\section*{Interference oscillations in the Fowler--Nordheim current}

\subsection*{1. Premises}

An oxide fills $0<x<t$ between a cathode ($x<0$) and an anode ($x>t$). The elementary charge is $q>0$, the voltage across the oxide is $V>0$, and the field is $F=V/t$. Energies are measured from the Fermi level of the cathode. $J$ is the magnitude of the current density.

\begin{itemize}
\item[(P1)] Electrons are independent and move coherently in one parabolic band per layer. The masses along $x$ are $m_c$, $m$ and $m_a$ in cathode, oxide and anode. The mass parallel to the layers is $m$ in all three. The interfaces are planar, so the parallel wave vector $k_\parallel$ is conserved. The transmission then depends on the normal energy $E$, the total energy less $\hbar^2k_\parallel^2/2m$.

\item[(P2)] There is no image potential, no oxide charge and no band bending in the electrodes. The band edge is
\begin{equation}
U(x)=\begin{cases}-\mu, & x<0,\\ \phi-qFx, & 0<x<t,\\ \phi-qV-\Delta, & x>t.\end{cases}
\label{eq:U}
\end{equation}
Here $\mu$ is the Fermi energy of the cathode, $\phi$ the barrier height (an energy), and $\Delta>0$ the band offset at the anode.

\item[(P3)] The envelope function $\psi$, and $d\psi/dx$ divided by the local mass along $x$, are continuous at both interfaces.

\item[(P4)] The temperature is zero. The bias is in the Fowler--Nordheim range,
\begin{equation}
K\equiv qV-\phi>0 ,
\end{equation}
with $K+\Delta>\mu$. Anode states above $-\mu$ are empty, and no wave returns from the depth of the anode.
\end{itemize}

An electron with $-K<E\le 0$ tunnels from $x=0$ to the turning point $x_0=(\phi-E)/qF$. It then travels in the conduction band of the oxide and reaches the anode with normal kinetic energy $K+E$. Four approximations, (A1) to (A4), are stated where they enter.

\subsection*{2. Transmission in terms of Airy functions}

In the oxide,
\begin{equation}
-\frac{\hbar^2}{2m}\frac{d^2\psi}{dx^2}+(\phi-qFx)\psi=E\psi .
\label{eq:schr}
\end{equation}
Introduce a length, an energy and a scaled coordinate:
\begin{equation}
\ell=\left(\frac{\hbar^2}{2mqF}\right)^{1/3},\qquad
\varepsilon=qF\ell=\frac{\hbar^2}{2m\ell^2},\qquad
z=\frac{x_0-x}{\ell}.
\end{equation}
Then \eqref{eq:schr} becomes Airy's equation $\psi_{zz}=z\psi$, with the solution
\begin{equation}
\psi=A\,\mathrm{Ai}(z)+B\,\mathrm{Bi}(z).
\end{equation}
The cathode interface lies at $z=z_0$ and the anode interface at $z=-y$, where
\begin{equation}
z_0=\frac{\phi-E}{\varepsilon},\qquad y=\frac{K+E}{\varepsilon}.
\end{equation}
Subscripts $0$ and $t$ on an Airy function denote these two arguments; a prime on it denotes $d/dz$.

In the cathode take $\psi=e^{ik_cx}+r\,e^{-ik_cx}$, and in the anode $\psi=\tau\,e^{ik_a(x-t)}$. By \eqref{eq:U} the velocities are
\begin{equation}
v_c=\frac{\hbar k_c}{m_c}=\sqrt{\frac{2(\mu+E)}{m_c}},\qquad
v_a=\frac{\hbar k_a}{m_a}=\sqrt{\frac{2(K+\Delta+E)}{m_a}} .
\end{equation}
Both are real for $E>-\mu$, by (P4). Scale them as $a=m\ell v_c/\hbar$ and $b=m\ell v_a/\hbar$.

\emph{Anode.} Since $d/dx=-\ell^{-1}d/dz$, (P3) gives $\psi=\tau$ and $\psi_z=-ib\tau$ at $z=-y$. Solve for $A$ and $B$ with the Wronskian $\mathrm{Ai}\,\mathrm{Bi}'-\mathrm{Ai}'\,\mathrm{Bi}=1/\pi$:
\begin{equation}
A=\pi\tau\,(\mathrm{Bi}'_t+ib\,\mathrm{Bi}_t),\qquad
B=-\pi\tau\,(\mathrm{Ai}'_t+ib\,\mathrm{Ai}_t).
\label{eq:AB}
\end{equation}

\emph{Cathode.} Here (P3) gives $\psi=1+r$ and $\psi_z=-ia(1-r)$. Eliminating $r$ leaves $\psi_z-ia\psi=-2ia$. Insert \eqref{eq:AB} to get $\pi\tau D=-2ia$, with
\begin{equation}
D=(\mathrm{Ai}'_0-ia\,\mathrm{Ai}_0)(\mathrm{Bi}'_t+ib\,\mathrm{Bi}_t)
-(\mathrm{Bi}'_0-ia\,\mathrm{Bi}_0)(\mathrm{Ai}'_t+ib\,\mathrm{Ai}_t).
\label{eq:D}
\end{equation}
The transmission probability is the ratio of transmitted to incident flux:
\begin{equation}
T(E)=\frac{v_a}{v_c}|\tau|^2=\frac{4ab}{\pi^2|D|^2}.
\label{eq:Tairy}
\end{equation}

\subsection*{3. Opaque barrier}

\textbf{(A1)} Let $z_0\gg1$. With $\zeta=\tfrac23z_0^{3/2}$, the leading asymptotic forms are
\begin{equation}
\mathrm{Bi}_0\simeq\frac{e^{\zeta}}{\sqrt\pi\,z_0^{1/4}},\qquad
\mathrm{Bi}'_0\simeq\frac{z_0^{1/4}e^{\zeta}}{\sqrt\pi},
\end{equation}
while $\mathrm{Ai}_0$ and $\mathrm{Ai}'_0$ carry $e^{-\zeta}$. The first product in \eqref{eq:D} thus has a factor $e^{-2\zeta}$ relative to the second and is dropped. In the second,
\begin{equation}
|\mathrm{Bi}'_0-ia\,\mathrm{Bi}_0|^2\simeq\frac{z_0+a^2}{\pi\sqrt{z_0}}\,e^{2\zeta}.
\end{equation}
Hence
\begin{equation}
T\simeq P\,e^{-2\zeta}M,\qquad
M=\frac{b}{\pi\left[(\mathrm{Ai}'_t)^2+b^2\,\mathrm{Ai}_t^2\right]},
\label{eq:Tthick}
\end{equation}
\begin{equation}
P=\frac{4a\sqrt{z_0}}{z_0+a^2}=\frac{4v_cv_b}{v_c^2+v_b^2},\qquad
v_b=\sqrt{\frac{2(\phi-E)}{m}} .
\end{equation}
$P$ describes the cathode interface and $e^{-2\zeta}$ the decay under the triangular barrier. All dependence on the anode is in $M$.

\subsection*{4. The interference factor}

\textbf{(A2)} Let $y\gg1$. Then
\begin{equation}
\mathrm{Ai}_t\simeq\frac{\sin(\theta+\pi/4)}{\sqrt\pi\,y^{1/4}},\qquad
\mathrm{Ai}'_t\simeq-\frac{y^{1/4}\cos(\theta+\pi/4)}{\sqrt\pi},
\label{eq:osc}
\end{equation}
where $\theta$ is the phase gathered between turning point and anode:
\begin{equation}
\theta=\tfrac23y^{3/2}
=\frac1\hbar\int_{x_0}^{t}\sqrt{2mqF(x-x_0)}\,dx
=\frac{2\sqrt{2m}\,(K+E)^{3/2}}{3\hbar qF}.
\label{eq:theta}
\end{equation}
The electron arrives at the anode with velocity $v_t=\sqrt{2(K+E)/m}$. Put $\eta=b/\sqrt y=v_a/v_t$. Inserting \eqref{eq:osc} in \eqref{eq:Tthick} gives
\begin{equation}
M=\frac{\eta}{\cos^2(\theta+\pi/4)+\eta^2\sin^2(\theta+\pi/4)} .
\label{eq:Meta}
\end{equation}

A plane wave meeting a step from velocity $v_t$ to $v_a$ has a reflection amplitude $\rho$ that obeys $v_t(1-\rho)=v_a(1+\rho)$, by (P3). So
\begin{equation}
\rho=\frac{1-\eta}{1+\eta},\qquad |\rho|<1 .
\end{equation}
The denominator of \eqref{eq:Meta} equals $\tfrac12(1+\eta^2)-\tfrac12(1-\eta^2)\sin2\theta$. Multiply numerator and denominator by $4/(1+\eta)^2$:
\begin{equation}
M=\frac{1-\rho^2}{1+\rho^2-2\rho\sin2\theta}
=\frac{1-\rho^2}{|1-\rho e^{i\alpha}|^2},\qquad
\alpha=2\theta-\frac\pi2 .
\label{eq:M}
\end{equation}
The factor $1/(1-\rho e^{i\alpha})$ is the geometric sum over round trips between anode and turning point. Each trip contributes the amplitude $\rho$, the path phase $2\theta$, and the phase $-\pi/2$ of reflection at the linear barrier.

Since $M$ is the real part of $(1+\rho e^{i\alpha})/(1-\rho e^{i\alpha})$, the same geometric series gives
\begin{equation}
M=1+2\sum_{j=1}^{\infty}\rho^{\,j}\cos j\alpha .
\label{eq:Mseries}
\end{equation}
At fixed $\rho$, $M$ has period $\pi$ in $\theta$ and mean value 1. Without reflection at the anode, $M=1$.

\subsection*{5. Sum over the Fermi sea}

Write $E=-u$. By (P1) and (P4), the occupied states of this normal energy fill the disc $k_\parallel^2<2mu/\hbar^2$. They number $mu/2\pi\hbar^2$ per unit area and spin. Each carries the current $qT\,dE/2\pi\hbar$ in the interval $dE$. With two spin directions,
\begin{equation}
J=\frac{qm}{2\pi^2\hbar^3}\int_0^{\mu}u\,T(-u)\,du .
\label{eq:J}
\end{equation}
Expand the exponent and the phase about the Fermi level:
\begin{align}
2\zeta&=G+\frac ud+\frac{u^2}{4\phi d}+\dots,\\
2\theta&=2\Theta-\frac{su}{d}+\frac{su^2}{4Kd}+\dots,
\end{align}
where
\begin{equation}
G=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar qF},\qquad
d=\frac{\hbar qF}{2\sqrt{2m\phi}},\qquad
s=\sqrt{\frac K\phi},
\end{equation}
and $\Theta$ is \eqref{eq:theta} at $E=0$:
\begin{equation}
\Theta(V)=\frac{2\sqrt{2m}\;t\,(qV-\phi)^{3/2}}{3\hbar qV}.
\label{eq:Theta}
\end{equation}
The weight $u\,e^{-u/d}$ confines the integral to $u$ of order $d$. At $u=d$ the quadratic terms are $d/4\phi$ and $d/(4\sqrt{K\phi})$.

\textbf{(A3)} Let $d\ll\phi,K,\mu$. Drop the quadratic terms and extend the integral to infinity. $P$ and $\rho$ vary on the scales $\phi$, $K$ and $\mu$, so take them at $E=0$ from here on.

Insert \eqref{eq:Mseries} in \eqref{eq:J}. Harmonic $j$ needs the integral
\begin{equation}
\int_0^\infty u\,e^{-(1+ijs)u/d}\,du=\frac{d^2}{(1+ijs)^2}
=\frac{d^2\,e^{-2i\arctan js}}{1+j^2s^2}.
\end{equation}
The constant term of \eqref{eq:Mseries} gives the smooth Fowler--Nordheim law,
\begin{equation}
J_0=\frac{qm\,d^2}{2\pi^2\hbar^3}\,P\,e^{-G}
=P\,\frac{q^3F^2}{16\pi^2\hbar\phi}\,e^{-G}.
\label{eq:J0}
\end{equation}
The other terms modulate it:
\begin{equation}
\frac{J}{J_0}\simeq S=1+2\sum_{j=1}^\infty\frac{\rho^{\,j}}{1+j^2s^2}
\cos\!\left[j\left(2\Theta-\frac\pi2\right)-2\arctan js\right].
\label{eq:S}
\end{equation}
At fixed $\rho$ and $s$ the mean of $S$ over $\Theta$ is 1, so $J$ oscillates about $J_0$. The spread of normal energies damps each harmonic and delays its phase.

\subsection*{6. Positions of the maxima}

The maxima meant are those of $J/J_0$.

\emph{One maximum per period.} Hold $\rho\ne0$ and $s$ fixed. The operator $L=1+(s/2)\,\partial_\Theta$ multiplies $e^{2ij\Theta}$ by $1+ijs$. Therefore $L^2S=M$, with $M$ taken at $\theta=\Theta$, and $L^2\partial_\Theta S=\partial_\Theta M$. For any smooth periodic $g$,
\begin{equation}
Lg=\frac s2\,e^{-2\Theta/s}\,\partial_\Theta\!\left(e^{2\Theta/s}g\right).
\end{equation}
By Rolle's theorem $Lg$ vanishes between any two zeros of $g$, so it has at least as many zeros per period as $g$. By \eqref{eq:M}, $\partial_\Theta M$ vanishes where $\cos2\Theta=0$, twice per period. Hence $\partial_\Theta S$ has at most two zeros per period. Being periodic and not constant, $S$ has one maximum and one minimum in each. The maxima lie at $\Theta=n\pi+\delta(\rho,s)$, with integer $n$ and an offset $\delta$ that does not contain $t$.

\emph{Order in voltage.} From \eqref{eq:Theta},
\begin{equation}
\frac{d\Theta}{dV}=\Theta\left(\frac{3q}{2K}-\frac1V\right)
=\Theta\,\frac{qV+2\phi}{2VK}>0 .
\label{eq:slope}
\end{equation}
Raising $V$ therefore passes through the maxima in the order of $n$.

\textbf{(A4)} Let $\rho$ and $s$ change little while $\Theta$ advances by $\pi$, and let $\rho$ keep its sign. Each maximum $V_n$ is then located with $\rho$ and $s$ frozen at their local values, which give the offset $\delta_n$. Subtracting the conditions for two neighbours,
\begin{equation}
\Theta(V_{n+1})-\Theta(V_n)=\pi+\delta_{n+1}-\delta_n .
\label{eq:drift}
\end{equation}
Under (A4) the offsets nearly cancel. The result, valid under (P1)--(P4) and (A1)--(A4), is
\begin{equation}
\boxed{\;\frac{2\sqrt{2m}\;t}{3\hbar}\left[\frac{(qV_{n+1}-\phi)^{3/2}}{qV_{n+1}}
-\frac{(qV_n-\phi)^{3/2}}{qV_n}\right]\simeq\pi\;}
\label{eq:result}
\end{equation}
Given $\phi$, the positions of the maxima thus determine $t\sqrt m$, without $P$ or the size of $\rho$. Linearising $\Theta$ with \eqref{eq:slope} gives the local period in voltage,
\begin{equation}
V_{\mathrm{per}}=\frac{\pi}{d\Theta/dV}
=\frac{3\pi\hbar qV^2}{t\sqrt{2mK}\,(qV+2\phi)} .
\label{eq:period}
\end{equation}

\emph{Weak reflection.} In \eqref{eq:S} the amplitude of each harmonic is less than $|\rho|$ times that of the one before. For $|\rho|\ll1$ keep $j=1$, and use $1+s^2=qV/\phi$:
\begin{equation}
S\simeq1+2\rho\,\frac{\phi}{qV}\,\sin\!\left(2\Theta-2\arctan s\right).
\end{equation}
The maxima then obey
\begin{equation}
\Theta-\arctan s=
\begin{cases}\left(n-\tfrac14\right)\pi, & \rho<0,\\[2pt]
\left(n-\tfrac34\right)\pi, & \rho>0,\end{cases}
\label{eq:max}
\end{equation}
and half-integer $n$ gives the minima. Reversing the sign of $\rho$ exchanges maxima and minima. In this limit the drift in \eqref{eq:drift} is the increase of $\arctan s$ between two maxima. It is positive, because $s$ grows with $V$.

\subsection*{7. Numerical illustration}

Take a model of SiO$_2$ on n-type Si with $t=4$~nm and oxide voltages from 4 to 7~V. A negatively biased metal gate is the cathode and the silicon is the anode. With $m_e$ the free-electron mass, the assumed parameters are:
\begin{itemize}
\item oxide: $\phi=3.1$~eV and $m=0.5\,m_e$;
\item cathode: $\mu=4$~eV and $m_c=1\,m_e$;
\item anode: $\Delta=3.2$~eV and $m_a=0.3\,m_e$.
\end{itemize}
All numbers below belong to this model.

Across the range, $z_0$ at the Fermi level falls from 7.3 to 5.0, $y$ rises from 2.1 to 6.3, and $d$ rises from 0.078 to 0.14~eV. At 7~V and $E=0$, the opaque-barrier form \eqref{eq:Tthick} differs from \eqref{eq:Tairy} by 0.9\,\%. The prefactor is $P=1.95$. Since $m>m_a$ and $\Delta>0$, we have $\eta>1$ and $\rho<0$.

Condition \eqref{eq:max} has three maxima in the range. The table lists them with the two minima between them. $S$ is the series \eqref{eq:S}. The last column is $J/J_0$ from numerical integration of \eqref{eq:J} with \eqref{eq:Tthick}, all factors keeping their energy dependence; it uses none of (A2)--(A4).

\begin{center}
\begin{tabular}{cccccc}
\hline
$n$ & $V$ (V) & $\Theta/\pi$ & $\rho$ & $S$ & $J/J_0$, integrated\\
\hline
1 & 4.29 & 0.93 & $-0.43$ & 1.75 & 1.76\\
3/2 & 4.84 & 1.45 & $-0.37$ & 0.59 & 0.52\\
2 & 5.39 & 1.98 & $-0.33$ & 1.42 & 1.38\\
5/2 & 5.96 & 2.49 & $-0.31$ & 0.71 & 0.64\\
3 & 6.55 & 3.01 & $-0.28$ & 1.28 & 1.22\\
\hline
\end{tabular}
\end{center}

The last two columns differ by at most 0.07. At each integer $n$ the integrated ratio exceeds its values 0.15~V to either side, so it has a maximum within that distance of the listed voltage. At $n=2$ the smooth law \eqref{eq:J0} gives $J_0=0.56$~A/cm$^2$. There \eqref{eq:period} gives a period of 1.08~V, against a mean spacing of 1.13~V for the listed maxima.

The swing of $J/J_0$ about 1 shrinks as the voltage rises, because $|\rho|$ falls and $s$ grows. The figure shows this for the 4~nm oxide of the model, with the series \eqref{eq:S} and its weak-reflection form as curves and the integrated values of the table as points. The higher harmonics raise and sharpen the maxima but hardly move them.

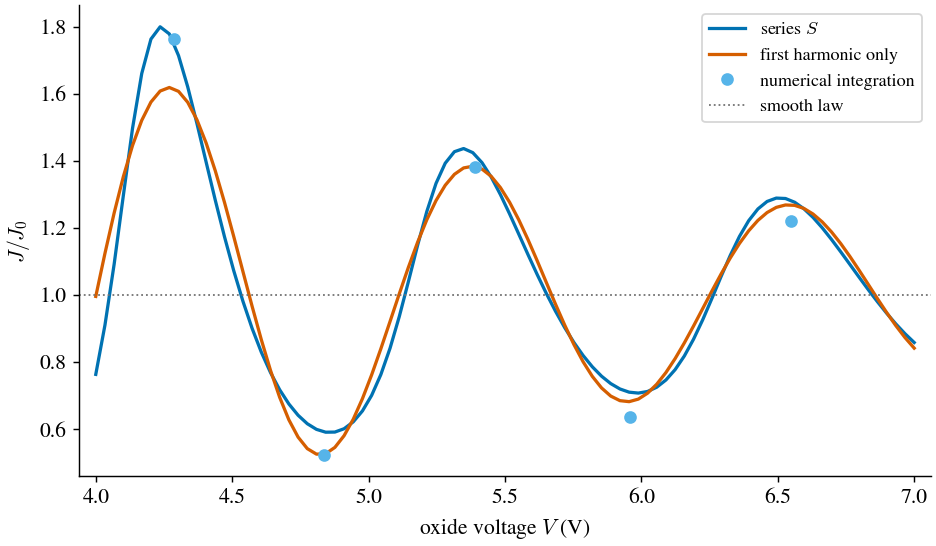

Maximising the series \eqref{eq:S} itself, with $\rho$ and $s$ following the voltage, puts the maxima at 4.24, 5.35 and 6.51~V. Their steps in $\Theta$ are $1.05\,\pi$ and $1.04\,\pi$, where \eqref{eq:result} has $\pi$. Solving \eqref{eq:result} for $t$ with the mean of the two steps returns 3.83~nm for the 4~nm oxide of the model.